Many expect the polarization pattern with the lower electrostatic cost to have the lower energy. A model ferroelectric needle, a spheroid with semi-axes $R$ and $L$ in vacuum without free charge, shows why that can fail.

Polarization $P$ along the needle leaves charge on its tapering surface, and the field of this charge opposes $P$. Lengthening the needle at fixed $R$ spreads the same charge over a longer surface. Its potential becomes weaker and also varies over a longer distance. Both effects reduce the opposing field, so both costs in (a) fall. In the antiparallel pattern each end carries both signs, which partly cancel. Its cost stays lower throughout, even with the energy of varying $P$ included.

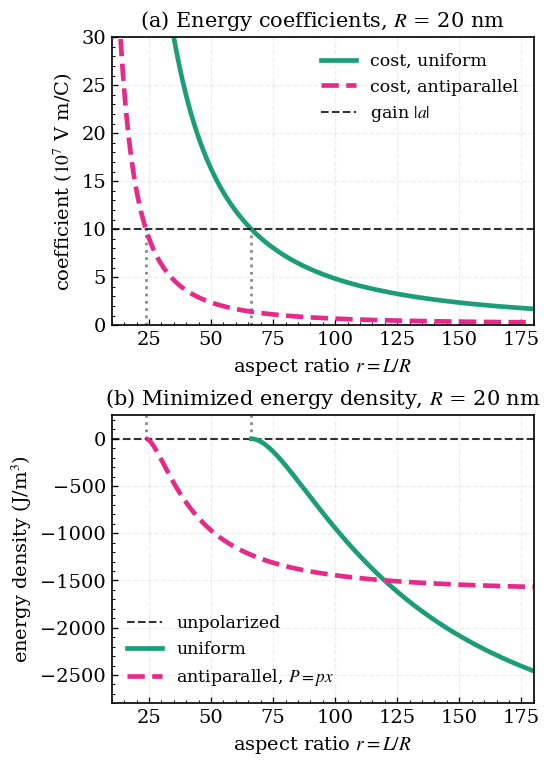

Each pattern appears in (b) once its cost drops below the gain. Its depth then depends on a second term, which stops $P$ from growing:

$$f=-\tfrac12(\text{gain}-\text{cost})\langle P^2\rangle+\tfrac b4\langle P^4\rangle,\quad b>0.$$

For equal $\langle P^2\rangle$, the linear profile $P=px$ has $15/7$ times the $\langle P^4\rangle$ of uniform $P$. Minimizing $f$ therefore gives

$$f_{\rm uni}=-\frac{(\text{gain}-\text{cost})^2}{4b},\quad f_{\rm anti}=-\frac{7}{15}\,\frac{(\text{gain}-\text{cost})^2}{4b}.$$

Uniform $P$ thus wins once its net gain exceeds $\sqrt{7/15}\approx0.68$ of its rival's. Check this at the crossing in (b): at the same $r$ in (a), the costs are about 3.5 and 0.5, and $6.5/9.5\approx0.68$. Beyond it, uniform $P$ beats this linear pattern, though not necessarily every other.